\section*{Gas cushion under an approaching template: viscosity and gap from the central overpressure}

\subsection*{Premises}

A rigid flat disc template of radius $R$ approaches a rigid flat substrate at constant speed $U$, with the faces parallel. The gap is $h(t)$, and $dh/dt=-U$. The template has not yet touched the resist, and the gap is taken to hold gas alone.
\begin{itemize}
\item The gap is thin, $h\ll R$, and gas inertia is dropped. The pressure $p(r,t)$ is then uniform across the gap (lubrication theory).
\item Air is represented by an isothermal ideal gas of constant viscosity $\mu_g$. All inferred values belong to this model gas.
\item The gas slips on both faces with a constant slip length $b\ge0$.
\item The pressure is regular on the axis and equals the ambient pressure $p_0$ at the rim.
\item The start-up transient is over, so $p$ depends on time through $h$ alone.
\end{itemize}

\subsection*{Forward problem}

Let $\zeta$ be the height above the substrate. The radial velocity $v$ obeys $\mu_g\,\partial_\zeta^2v=\partial_rp$, with $v=b\,\partial_\zeta v$ at $\zeta=0$ and $v=-b\,\partial_\zeta v$ at $\zeta=h$. The profile and the volume flux per unit circumference are
\begin{equation}
v=-\frac{\partial_rp}{2\mu_g}\left[\zeta(h-\zeta)+bh\right],\qquad
\int_0^h v\,d\zeta=-\frac{H^3}{12\mu_g}\,\partial_rp,\qquad
H^3\equiv h^2(h+6b).
\end{equation}
The density is proportional to $p$, so mass conservation gives the Reynolds equation
\begin{equation}
\frac{\partial(ph)}{\partial t}=\frac{H^3}{12\mu_g}\,\frac1r\,\frac{\partial}{\partial r}\left(rp\,\frac{\partial p}{\partial r}\right).
\end{equation}
Put $x=r/R$, $P=p/p_0$, $\nabla^2=x^{-1}\partial_x\,x\,\partial_x$ and $\partial_t=-U\partial_h$. Then
\begin{equation}\label{eq:scaled}
\nabla^2P^2=-8\varepsilon\,\frac{\partial(hP)}{\partial h},\qquad
\varepsilon=\frac{\ell^3}{H^3},\qquad
\ell^3=\frac{3\mu_gUR^2}{p_0}.
\end{equation}
Take $\varepsilon\ll1$ and expand $P=1+\varepsilon f_1+\varepsilon^2f_2+\dots$, with $f_1=f_2=0$ at $x=1$.

\paragraph{First order.} Equation~\eqref{eq:scaled} gives $\nabla^2f_1=-4$, so $f_1=1-x^2$. The overpressure and the force on the template are
\begin{equation}
p-p_0=\frac{3\mu_gU(R^2-r^2)}{H^3},\qquad
F=\int_0^R(p-p_0)\,2\pi r\,dr=\frac{3\pi\mu_gUR^4}{2H^3}.
\end{equation}
Write $\Delta p$ for the overpressure at the centre, and $h_e$ for the gap at which it reaches a small fraction $e$ of $p_0$. Without slip, $H=h$ and
\begin{equation}\label{eq:lead}
\Delta p=\frac{3\mu_gUR^2}{h^3},\qquad
h_e=\left(\frac{3\mu_gUR^2}{e\,p_0}\right)^{1/3}.
\end{equation}

\paragraph{Second order.} Compression of the gas enters here. From the definition of $\varepsilon$,
\begin{equation}
-h\,\frac{\partial\varepsilon}{\partial h}=\nu\varepsilon,\qquad \nu=3-\frac{6b}{h+6b}.
\end{equation}
The terms in $\varepsilon^2$ of \eqref{eq:scaled} give $\nabla^2(f_2+f_1^2/2)=4(\nu-1)f_1$. Since $\nabla^2[(1-x^2)(3-x^2)]=-16f_1$,
\begin{equation}
f_2=-\tfrac12(1-x^2)^2-\tfrac14(\nu-1)(1-x^2)(3-x^2).
\end{equation}
At the centre $\Delta p/p_0=\varepsilon-\kappa\varepsilon^2+O(\varepsilon^3)$, with $\kappa=(3\nu-1)/4$. The reciprocal is
\begin{equation}\label{eq:forward}
\frac{p_0}{\Delta p}=\frac{H^3}{\ell^3}+\kappa+O(\varepsilon),\qquad
\kappa=2-\frac{9b}{2(h+6b)}.
\end{equation}
Equation~\eqref{eq:forward} without its remainder is the forward model.

\subsection*{Data and problem}

A template with $R=15$~mm closes at $U=10\,\mu\mathrm{m/s}$ in air at $p_0=100$~kPa. A stage reports a position $z$ whose zero is unknown: $h=z+d$. A gauge reports $\Delta p$. The following readings are made for the exercise, with the pressures rounded to three figures.

\begin{center}
\begin{tabular}{lcccccc}
\hline
$i$ & 1 & 2 & 3 & 4 & 5 & 6\\
\hline
$z_i$ ($\mu$m) & $4$ & $6$ & $8$ & $11$ & $15$ & $20$\\
$\Delta p_i$ (Pa) & $758$ & $302$ & $145$ & $64.3$ & $27.3$ & $12.5$\\
\hline
\end{tabular}
\end{center}

The relative errors $\eta_i$ of the pressures are taken as independent, with zero mean and standard deviation $\sigma=1\,\%$, rounding included. The $z_i$ are taken as free of error.

The unknowns are $\mu_g$, $d$ and $b$. Find which of them the data fix, and with what errors. Then find the stage reading $z_e$ and the gap $h_e$ at which $\Delta p=e\,p_0$, for $e=0.01$.

\subsection*{Reduction to a straight line}

Introduce the shifted gap and the effective offset,
\begin{equation}
s=h+2b=z+D,\qquad D=d+2b.
\end{equation}
Then $H^3=(s-2b)^2(s+4b)=s^3-12b^2s+16b^3$, which has no term linear in $b$. Transform each reading to
\begin{equation}\label{eq:y}
y=\left(\frac{p_0}{\Delta p}-2\right)^{1/3}.
\end{equation}
The forward model becomes
\begin{equation}\label{eq:full}
y^3=\frac{s^3-12b^2s+16b^3}{\ell^3}-\frac{9b}{2(s+4b)}.
\end{equation}
Relative to $s^3/\ell^3$, the other terms are of order $(b/s)^2$ and $\varepsilon b/s$. Take $b\ll s$ and drop them for now:
\begin{equation}\label{eq:line}
y=\frac{z+D}{\ell}.
\end{equation}
The slope gives $\ell$ and hence $\mu_g$. The intercept gives $D$. At this order $d$ and $b$ enter through their combination $d+2b$ and cannot be separated.

Differentiating \eqref{eq:y} gives the error of each ordinate and its standard deviation:
\begin{equation}\label{eq:sy}
\delta y_i=-\frac{y_i^3+2}{3y_i^2}\,\eta_i,\qquad
\sigma_i=\frac{y_i^3+2}{3y_i^2}\,\sigma.
\end{equation}
Errors are carried to first order throughout, with the weights $w_i=1/\sigma_i^2$ held fixed.

\subsection*{Least-squares solution}

Define
\begin{equation}
W=\sum_iw_i,\qquad
\bar z=\frac1W\sum_iw_iz_i,\qquad
S=\sum_iw_i(z_i-\bar z)^2.
\end{equation}
Write the line as $\bar y+a(z-\bar z)$ and minimise $\chi^2=\sum_iw_i[y_i-\bar y-a(z_i-\bar z)]^2$. Because $\sum_iw_i(z_i-\bar z)=0$, the two normal equations decouple:
\begin{equation}\label{eq:fit}
\bar y=\frac1W\sum_iw_iy_i,\qquad
a=\frac1S\sum_iw_i(z_i-\bar z)\,y_i.
\end{equation}
Comparison with \eqref{eq:line} and \eqref{eq:scaled} gives
\begin{equation}\label{eq:par}
\ell=\frac1a,\qquad
\mu_g=\frac{p_0\ell^3}{3UR^2},\qquad
D=\ell\bar y-\bar z.
\end{equation}
The table lists the ordinates, their errors and the residuals (datum minus line) in units of $\sigma_i$.

\begin{center}
\begin{tabular}{cccc}
\hline
$i$ & $y_i$ & $\sigma_i$ & residual$/\sigma_i$\\
\hline
1 & $5.065$ & $0.017$ & $0.41$\\
2 & $6.904$ & $0.023$ & $-1.10$\\
3 & $8.827$ & $0.030$ & $0.84$\\
4 & $11.581$ & $0.039$ & $-0.75$\\
5 & $15.412$ & $0.051$ & $1.14$\\
6 & $19.998$ & $0.067$ & $-0.53$\\
\hline
\end{tabular}
\end{center}

The sums give $\sqrt W=87.7$, $\sqrt S=325\,\mu\mathrm{m}$, $\bar z=6.701\,\mu\mathrm{m}$, $\bar y=7.586$ and $\ell=1.068\,\mu\mathrm{m}$. The minimum is $\chi^2=4.22$, against an expectation of 4 for six readings and two parameters.

\subsection*{How the errors carry through}

The estimates \eqref{eq:fit} are linear in the ordinates. Any changes $\delta y_i$, random or systematic, produce
\begin{equation}\label{eq:lin}
\delta\bar y=\frac1W\sum_iw_i\,\delta y_i,\qquad
\delta a=\frac1S\sum_iw_i(z_i-\bar z)\,\delta y_i.
\end{equation}
With $\delta\ell=-\ell^2\delta a$, equation~\eqref{eq:par} gives
\begin{equation}\label{eq:prop}
\frac{\delta\mu_g}{\mu_g}=-3\ell\,\delta a,\qquad
\delta D=\ell\,\delta\bar y-\ell^2\bar y\,\delta a.
\end{equation}
For the random errors $\langle\delta y_i\,\delta y_j\rangle=\delta_{ij}/w_i$, so
\begin{equation}
\langle\delta\bar y^2\rangle=\frac1W,\qquad
\langle\delta a^2\rangle=\frac1S,\qquad
\langle\delta\bar y\,\delta a\rangle=\frac{1}{WS}\sum_iw_i(z_i-\bar z)=0.
\end{equation}
The standard errors of $\mu_g$ and $D$ and their correlation coefficient $\rho$ follow:
\begin{equation}
\frac{\sigma_\mu}{\mu_g}=\frac{3\ell}{\sqrt S},\qquad
\sigma_D=\ell\sqrt{\frac1W+\frac{\ell^2\bar y^2}{S}},\qquad
\rho=\frac{\ell\bar y}{\sqrt{S/W+\ell^2\bar y^2}}.
\end{equation}
Both errors diverge as $S\to0$: readings at a single gap fix neither parameter. For the data above,
\begin{equation}
\mu_g=(18.07\pm0.18)\,\mu\mathrm{Pa\,s},\qquad
D=(1.404\pm0.029)\,\mu\mathrm{m},\qquad
\rho=0.91.
\end{equation}
The correlation is positive because a larger viscosity raises the pressure and a larger offset lowers it.

\subsection*{The threshold}

At $\Delta p=e\,p_0$ the ordinate is $y_e=(1/e-2)^{1/3}$. By \eqref{eq:line} the shifted gap and the stage reading there are
\begin{equation}\label{eq:thr}
s_e=\ell y_e=\left(\frac{3\mu_gUR^2}{e\,p_0}\right)^{1/3}(1-2e)^{1/3},\qquad
z_e=s_e-D=\bar z+\ell(y_e-\bar y).
\end{equation}
For $b=0$ and $e\to0$, $s_e$ reduces to the gap in \eqref{eq:lead}. The errors are $\delta s_e=-\ell^2y_e\,\delta a$ and $\delta z_e=-\ell\,\delta\bar y-\ell^2(y_e-\bar y)\,\delta a$, whence
\begin{equation}
\frac{\sigma_{s_e}}{s_e}=\frac{\sigma_\mu}{3\mu_g},\qquad
\sigma_{z_e}=\ell\sqrt{\frac1W+\frac{\ell^2(y_e-\bar y)^2}{S}}.
\end{equation}
The data give
\begin{equation}
s_e=(4.926\pm0.016)\,\mu\mathrm{m},\qquad
z_e=(3.522\pm0.016)\,\mu\mathrm{m}.
\end{equation}
With the same $\mu_g$, the first-order formula \eqref{eq:lead} gives $4.959\,\mu\mathrm{m}$. The first-order force at the threshold is $F=\pi R^2e\,p_0/2=0.353$~N.

The errors of $s_e$ and $D$ are positively correlated and partly cancel in $z_e=s_e-D$. Adding them in quadrature would give $0.033\,\mu\mathrm{m}$, which overstates $\sigma_{z_e}$.

The plot below shows the six transformed readings against the stage position, with the fitted line $y=(z+D)/\ell$ for $\ell=1.068\,\mu\mathrm{m}$ and $D=1.404\,\mu\mathrm{m}$. The line meets the threshold $y_e=4.61$ at $z_e=3.522\,\mu\mathrm{m}$, just short of the first reading. It reaches $y=0$ at $z=-D$, much farther from the data, which is why $D$ is less well fixed than $z_e$.

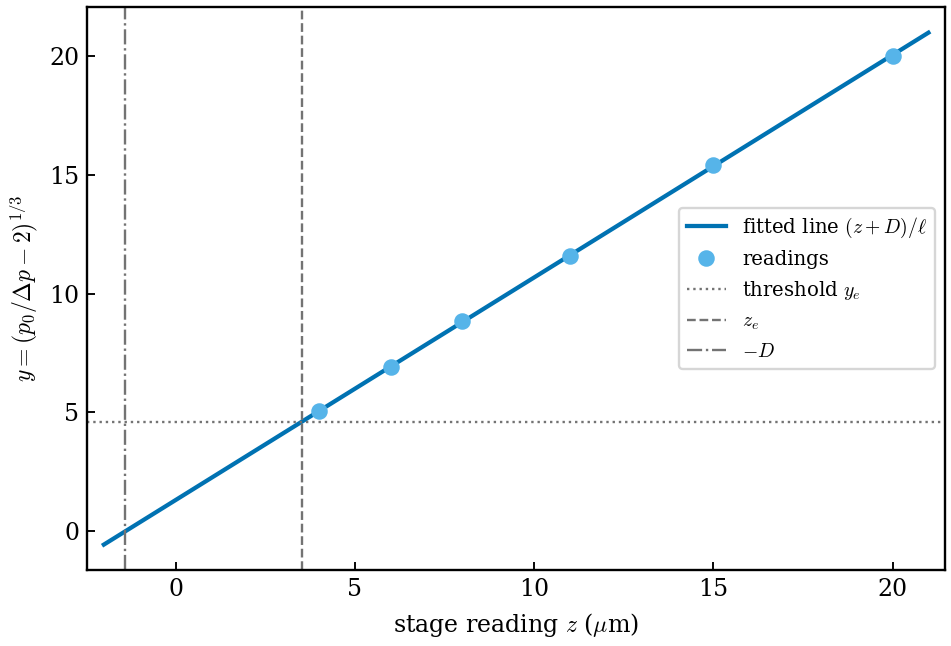

\subsection*{Systematic errors}

\paragraph{Speed and radius.} Neither enters the fit \eqref{eq:fit}. Errors in them leave $\ell$, $D$ and $z_e$ unchanged, and by \eqref{eq:par} they give $\delta\mu_g/\mu_g=-\delta U/U-2\,\delta R/R$.

\paragraph{Gauge gain.} Let all pressures share one relative error, $\eta_i=g$. With 2 dropped against $y_i^3$, equation~\eqref{eq:sy} gives $\delta y_i=-gy_i/3$. Then $\delta\bar y=-g\bar y/3$ and $\delta a=-ga/3$, so
\begin{equation}
\frac{\delta\mu_g}{\mu_g}=g,\qquad \delta D=0,\qquad \delta z_e=\frac{g\,s_e}{3}.
\end{equation}
A rescaled straight line is still straight, so the residuals do not reveal this error.

\paragraph{Compression ignored.} Omitting the 2 in \eqref{eq:y} amounts to fitting the first-order pressure. It changes the ordinates by $\delta y_i=(y_i^3+2)^{1/3}-y_i$. Equations~\eqref{eq:lin} and \eqref{eq:prop} then raise $\mu_g$ by $0.65\,\%$ and $D$ by $0.035\,\mu\mathrm{m}$. The shift of $D$ exceeds $\sigma_D$, although the largest overpressure is $0.76\,\%$ of ambient.

\subsection*{Slip length against stage offset}

To see whether the terms dropped from \eqref{eq:full} separate $b$ from $d$, take an assumed trial value $b=0.2\,\mu\mathrm{m}$.
\begin{enumerate}
\item At the fitted $\ell$ and $D$, compute for each $z_i$ the ordinate from \eqref{eq:full} minus that from \eqref{eq:line}.
\item Subtract these differences from the $y_i$ and apply \eqref{eq:fit} and \eqref{eq:par} once more.
\item With the new $\ell$ and $D$, evaluate $\chi^2$ against \eqref{eq:full}, and solve \eqref{eq:full} at $y=y_e$ for $z_e$.
\end{enumerate}
In each case $d=D-2b$ and $h_e=z_e+d$. For $b=0$ the two equations coincide, and the earlier fit stands.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $b=0$ & $b=0.2\,\mu\mathrm{m}$\\
\hline
$\chi^2$ & $4.22$ & $4.45$\\
$\mu_g$ ($\mu$Pa\,s) & $18.07$ & $18.17$\\
$D$ ($\mu$m) & $1.404$ & $1.441$\\
$d$ ($\mu$m) & $1.404$ & $1.041$\\
$z_e$ ($\mu$m) & $3.522$ & $3.527$\\
$h_e$ ($\mu$m) & $4.926$ & $4.568$\\
\hline
\end{tabular}
\end{center}

The two values of $\chi^2$ differ by less than 1, so the data do not distinguish the two parameter sets. Between them $\mu_g$ and $z_e$ move by less than one standard error, while $d$ and $h_e$ move by more than $10\,\sigma_D$. Over this range of $b$ the readings fix the viscosity and the stage position of the threshold. The gap itself needs a separate value of $b$. If that value has an independent error $\sigma_b$, then to first order in $b/s$
\begin{equation}
h_e=s_e-2b,\qquad \sigma_{h_e}^2=\sigma_{s_e}^2+4\sigma_b^2.
\end{equation}

\subsection*{Comparison with the generating values}

The readings were made from \eqref{eq:forward} with the assumed values $\mu_g=18.0\,\mu\mathrm{Pa\,s}$, $d=1.2\,\mu\mathrm{m}$ and $b=0.1\,\mu\mathrm{m}$, then perturbed and rounded. The largest resulting departure is $1.1\,\%$. These values give $D=1.400\,\mu\mathrm{m}$, $z_e=3.529\,\mu\mathrm{m}$ and $h_e=4.729\,\mu\mathrm{m}$.

The straight-line fit recovers $\mu_g$, $D$ and $z_e$ within one standard error each. Reading $s_e$ as the gap, as the no-slip model does, overestimates $h_e$ by $0.20\,\mu\mathrm{m}$, which is about $2b$ and more than ten times $\sigma_{s_e}$.